# How are electrons shared among the six valleys when the field along [100] heats them unequally?

**Question**

I'm modelling an electron channel in diamond with the field along [100]. My lattice is at 120 K. The two valleys on the field axis have an electron temperature of 150 K, and the other four are at 350 K. Electrons change axis by absorbing or emitting an f-type phonon. Counting valleys suggests that the cool pair holds half as many electrons as the hot four. Does that survive when the temperatures differ, and if not, what replaces it?

---

**Answer**

The factor 1/2 holds at equal temperatures. At unequal ones it is multiplied by a ratio of thermally averaged transfer rates. The five problems below build that ratio and then put in your temperatures.

**Model and conventions**

- The conduction band is modelled by six equivalent, parabolic, ellipsoidal valleys on the cubic axes, with longitudinal mass $m_l$, transverse mass $m_t$ and minima at equal energy. I assume $m_l>m_t$.
- Energies $E$ are counted from the minimum of the valley concerned.
- f-type transfer joins valleys on different axes. It uses one phonon branch of fixed energy $\hbar\omega$ and a coupling constant $D$ that is the same for all such pairs and independent of wave vector.
- The electrons are nondegenerate, so final states count as empty.
- $N$ is the phonon occupation at the lattice temperature $T_L$. $N_c$ and $N_h$ are the total populations of the two cool and the four hot valleys.

With a common momentum relaxation time $\tau$, the Drude heating power per electron is $e^2F^2\tau/m$ in a field $F$. The mass along the field is $m_l$ for the pair on the field axis and $m_t$ for the other four, so the pair receives less power. This motivates giving it the lower temperature $T_c$; both temperatures are inputs here.

## Problem 1: the rate for one electron

*An electron has energy $E$. Find its transfer rate $W(E)$ into one given valley on another axis.*

**Solution.** The momentum-space ellipsoid of energy $E'$ has volume $\frac{4\pi}{3}\sqrt{8m_lm_t^2E'^3}$. Dividing by $(2\pi\hbar)^3$ and differentiating gives the density of states per volume, for one spin and one valley:

$$g(E')=\frac{\sqrt{m_lm_t^2}}{\sqrt2\,\pi^2\hbar^3}\sqrt{E'} .$$

For mass density $\rho$ and crystal volume $V$, the squared matrix element is $\hbar D^2/(2\rho V\omega)$, times $N$ for absorption or $N+1$ for emission. Fermi's golden rule multiplies it by $2\pi/\hbar$ and by $Vg(E')$, and $V$ cancels. The final energy is $E'=E+\hbar\omega$ after absorption and $E'=E-\hbar\omega$ after emission, hence

$$W(E)=C\left[N\sqrt{E+\hbar\omega}+(N+1)\sqrt{E-\hbar\omega}\;\theta(E-\hbar\omega)\right],$$

$$C=\frac{D^2\sqrt{m_lm_t^2}}{\sqrt2\,\pi\rho\hbar^3\omega}.$$

The step function $\theta$ states that an electron below $\hbar\omega$ cannot emit. All six valleys have the same two masses, so $C$ is the same for every f-type transfer.

## Problem 2: the rate for a Maxwellian valley

*The occupation in a valley is proportional to $e^{-E/k_BT_e}$. Average $W(E)$ over its electrons.*

**Solution.** The density of states contributes a factor $\sqrt E$. With $x=E/k_BT_e$, the normalized distribution is $\frac{2}{\sqrt\pi}\sqrt x\,e^{-x}$. Let $y=\hbar\omega/k_BT_e$. Absorption then requires the integral

$$J=\int_0^\infty\sqrt{x(x+y)}\,e^{-x}\,dx .$$

Substitute $x+\frac y2=\frac y2\cosh t$. Both the square root and $dx/dt$ become $\frac y2\sinh t$, so

$$J=\frac{y^2}{4}\,e^{y/2}\int_0^\infty\sinh^2t\;e^{-(y/2)\cosh t}\,dt=\frac y2\,e^{y/2}K_1\!\left(\frac y2\right).$$

The last step uses $\int_0^\infty\sinh^2t\,e^{-z\cosh t}dt=K_1(z)/z$ for $z>0$, where $K_1$ is the modified Bessel function of the second kind.

For emission the integral starts at $x=y$. Shifting $x\to x+y$ turns it into $e^{-y}J$. Adding both parts,

$$R(T_e)=\frac{2C}{\sqrt\pi}\sqrt{k_BT_e}\;\frac y2\,K_1\!\left(\frac y2\right)\left[Ne^{y/2}+(N+1)e^{-y/2}\right].$$

Since $y\sqrt{k_BT_e}=\hbar\omega/\sqrt{k_BT_e}$, this is

$$R(T_e)=\frac{C\hbar\omega}{\sqrt{\pi k_BT_e}}\,K_1\!\left(\frac y2\right)\left[Ne^{y/2}+(N+1)e^{-y/2}\right].$$

$R$ is the mean rate per electron into **one** final valley. The electron temperature enters through $y$ and the prefactor, the lattice temperature through $N$.

## Problem 3: counting the routes

*Find the stationary ratio $N_c/N_h$ at fixed temperatures.*

**Solution.** Each valley has four f-type partners. For a cool valley all four are hot. For a hot valley two are cool and two are hot. Transfers between two hot valleys leave $N_h$ unchanged, and so do transfers between opposite valleys on one axis. Therefore

$$\frac{dN_c}{dt}=2R(T_h)\,N_h-4R(T_c)\,N_c .$$

Setting the derivative to zero gives

$$\boxed{\frac{N_c}{N_h}=\frac{R(T_h)}{2R(T_c)}}$$

With $N_c+N_h$ fixed, a deviation from this state decays as $e^{-[4R(T_c)+2R(T_h)]t}$, so the populations relax to it from any starting values.

## Problem 4: which way do the electrons go?

*Check the case of equal temperatures, and show that $T_h>T_c$ moves electrons into the cool valleys.*

**Solution.** For $T_h=T_c$ the two rates are equal and $N_c/N_h=1/2$, which is your valley count.

For unequal temperatures, write the average of Problem 2 as

$$R(T_e)=\frac{2}{\sqrt\pi}\int_0^\infty\sqrt x\,e^{-x}\,W(k_BT_ex)\,dx .$$

The weight in front of $W$ does not depend on $T_e$. At fixed $N>0$, the absorption part of $W$ rises with energy and the emission part never falls. Hence $R$ rises with $T_e$, and

$$T_h>T_c\quad\Rightarrow\quad\frac{N_c}{N_h}>\frac12 .$$

Hot electrons leave their valleys faster, so the hot valleys are depleted.

The two processes can also be compared. The Planck occupation $N=1/(e^{y_L}-1)$, with $y_L=\hbar\omega/k_BT_L$, gives $N/(N+1)=e^{-y_L}$. In a valley at $T_e$ the ratio of absorption to emission is therefore

$$\frac{Ne^{y/2}}{(N+1)e^{-y/2}}=e^{\,y-y_L}.$$

It equals 1 at $T_e=T_L$, as detailed balance requires, and is below 1 for electrons hotter than the lattice.

## Problem 5: your temperatures

*Evaluate the ratio for a lattice at 120 K, cool valleys at 150 K and hot valleys at 350 K.*

**Solution.** One more parameter is needed: I assume $\hbar\omega$ = 120 meV. The numbers below therefore belong to this model and are not measured properties of diamond. The constant $C$ cancels, leaving

$$\frac{N_c}{N_h}=\frac12\,\sqrt{\frac{T_c}{T_h}}\;\frac{K_1(y_h/2)}{K_1(y_c/2)}\;\frac{B_h}{B_c},$$

$$B_i=Ne^{y_i/2}+(N+1)e^{-y_i/2},\qquad y_i=\frac{\hbar\omega}{k_BT_i}.$$

At the lattice temperature $y_L$ = 11.6, so $N$ = 9.12 × 10⁻⁶. The two groups of valleys give:

| Quantity | Cool valleys | Hot valleys |
|---|---|---|
| $y_i$ | 9.28 | 3.98 |
| $K_1(y_i/2)$ | 0.00604 | 0.142 |
| $B_i$ | 0.0106 | 0.137 |
| absorption/emission | 0.0982 | 4.88 × 10⁻⁴ |

The three factors after the 1/2 are:

- square root of the temperature ratio: 0.655
- Bessel functions: 23.5
- phonon brackets: 12.9

Their product is $R(T_h)/R(T_c)$ = 199. This is also the population of one cool valley divided by that of one hot valley. Half of it is the ratio you asked for:

**$N_c/N_h$ = 99.4**

The two cool valleys hold 99.0 % of the electrons and the four hot ones 0.996 %. At equal temperatures the cool pair would hold one third.

Compared with the valley count of 1/2, the ratio $N_c/N_h$ is plotted on a logarithmic scale as $T_h$ rises from 150 K to 350 K. The lattice stays at 120 K, the cool valleys at 150 K and $\hbar\omega$ at 120 meV. The two agree only at the left edge, where $T_h=T_c$; from there the ratio climbs steadily to your value at the right edge.

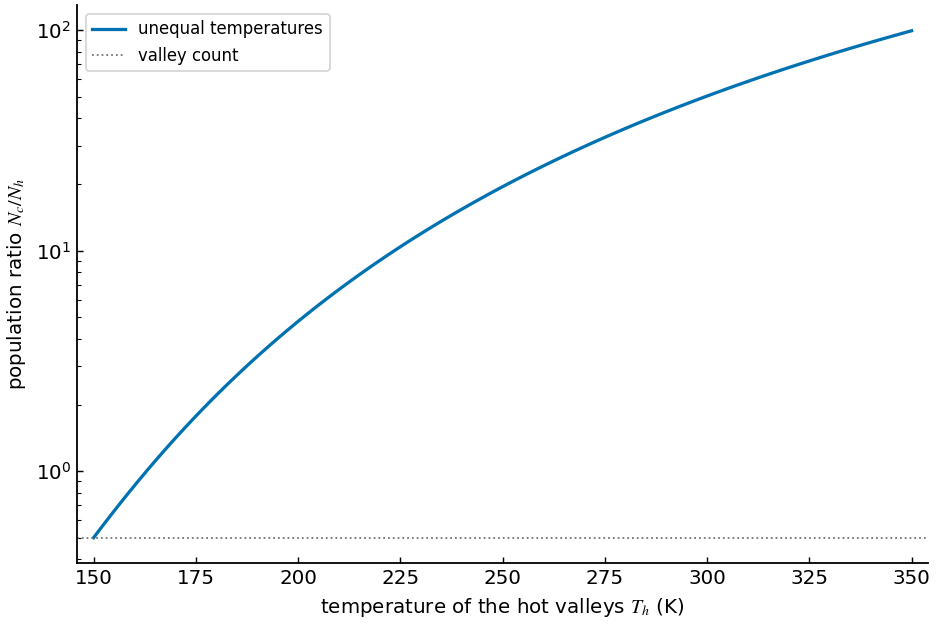

The square-root factor alone would favour the hot valleys. The Bessel and bracket factors outweigh it: at 350 K a larger fraction of the electrons lies above $\hbar\omega$ and can leave by emission than at 150 K.